**Notes on the slot sum rule: what if the surface concentration needs time to rise?**

The sum rule assumes that the slot sits at its final concentration Cs from t = 0. I want to know what a gradual rise costs.

**Conventions**

The semiconductor fills y > 0. The slot is |x| < a at y = 0, and the rest of the surface is a reflecting mask. I write

x = a cosh μ cos ν, y = a sinh μ sin ν, with μ ≥ 0 and 0 ≤ ν ≤ π.

The slot is μ = 0, and the two halves of the mask are ν = 0 and ν = π. The half-space starts undoped, the temperature is constant, and D > 0 depends on C alone. With

Φ(C) = ∫₀^C D(C′) dC′,

the diffusion equation ∂C/∂t = ∇·(D∇C) becomes ∂C/∂t = ∇²Φ. The quantity to follow is the moment M(t) = ∫ μ C dA, a number per unit length.

**Where the assumption enters**

The map from (μ, ν) to (x, y) is conformal, so μ is harmonic. It vanishes on the slot and has zero normal derivative on the mask. Green's identity gives

dM/dt = ∫ μ ∇²Φ dA = ∮ (μ ∂Φ/∂n − Φ ∂μ/∂n) ds,

with n pointing out of the semiconductor. I take C and its gradient to decay fast enough that the distant arc contributes nothing, and the flux at the slot edges to diverge no faster than the inverse square root of distance. Small arcs around the edges then drop out too.

On the mask both terms vanish. On the slot μ = 0, and ∂y/∂μ = a sin ν gives −∂μ/∂n = ∂μ/∂y = 1/√(a² − x²). If the slot concentration is S(t), uniform in x,

dM/dt = Φ(S(t)) ∫₋ₐ^a dx/√(a² − x²) = π Φ(S(t)).

Up to here S may vary in time. Since M(0) = 0,

M(t) = π ∫₀^t Φ(S(t′)) dt′.

Setting S = Cs at all times turns this into M = π t Φs, with Φs = Φ(Cs). So the assumption enters at the last step, the time integral, and the geometry is untouched by it.

**Dropping it**

I let the surface fill exponentially, S(t) = Cs(1 − e^(−t/τ)), and use a model of phosphorus in silicon with a quadratic term:

D(C) = D₀ + D₂(C/Cr)², Φ(C) = D₀C + D₂C³/(3Cr²).

Here Cr is a fixed reference concentration. Let β = D₂(Cs/Cr)²/D₀, so that Φs = D₀Cs(1 + β/3).

Two time integrals are needed. With E = e^(−t/τ),

∫₀^t (1 − e^(−t′/τ)) dt′ = t − τ(1 − E),

∫₀^t (1 − e^(−t′/τ))³ dt′ = t − τ(11/6 − 3E + 3E²/2 − E³/3).

For t ≫ τ I drop the powers of E and get

M ≈ π Φs (t − t_d), t_d = τ (1 + 11β/18)/(1 + β/3).

The first relative correction is therefore −t_d/t. There is no term in (τ/t)², because everything left over carries a factor E.

The delay t_d is not simply τ. It grows from τ at β = 0 towards 11τ/6 as β → ∞. The cubic part of Φ follows the cube of the surface filling, which lags behind the filling itself. The half-width a does not appear in t_d, so for the same surface history a narrow and a wide slot have the same relative correction.

**Size in the model**

I assume D₀ = 10⁻¹⁴ cm²/s, D₂ = 2 × 10⁻¹⁶ cm²/s, Cr = 10¹⁹ cm⁻³ and a filling time τ = 120 s. I set Cs = 2 × 10²⁰ cm⁻³ and t = 1800 s. Then:

- β = 8
- t_d = 193 s, or 1.61 τ
- constant-source moment π t Φs = 4.15 × 10¹⁰ cm⁻¹
- moment with the delay = 3.70 × 10¹⁰ cm⁻¹
- relative correction = −10.7 %

With D₂ = 0 and the same τ, the correction would be −6.67 %. The quadratic term thus enlarges the relative loss by the factor t_d/τ. The dropped powers of E change t_d by a fraction 4.7 × 10⁻⁷.

If I computed Φs as M/(πt), I would get it too low by the fraction t_d/t. Two times t₁ and t₂ in the same run, both much longer than τ, remove this error:

Φs ≈ [M(t₂) − M(t₁)]/[π(t₂ − t₁)].

The delay cancels in the difference, so I need neither τ nor β to obtain the integral of D from 0 to Cs.

Taking the difference of two moments works because the delay shifts M(t) at late times but leaves its slope at π Φs. The plot compares the full M(t) for the gradual rise with its late-time form and with the constant-source moment, for D₀ = 10⁻¹⁴ cm²/s, β = 8, Cs = 2 × 10²⁰ cm⁻³ and τ = 120 s. The full curve bends onto the late-time line, which runs parallel to the constant-source line and crosses zero at t_d = 193 s.

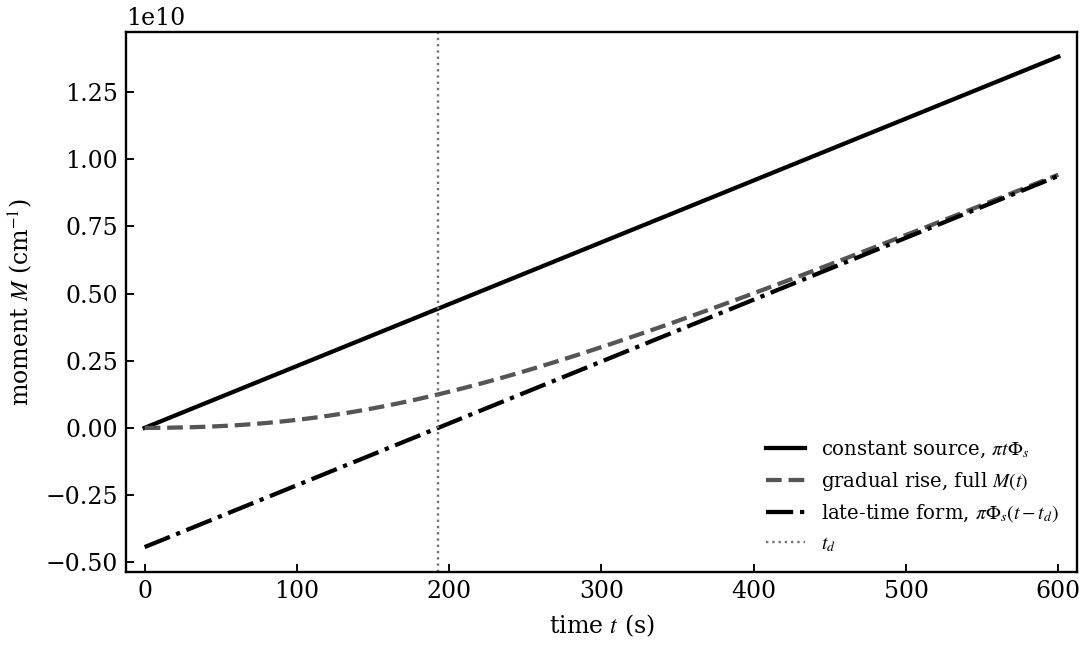

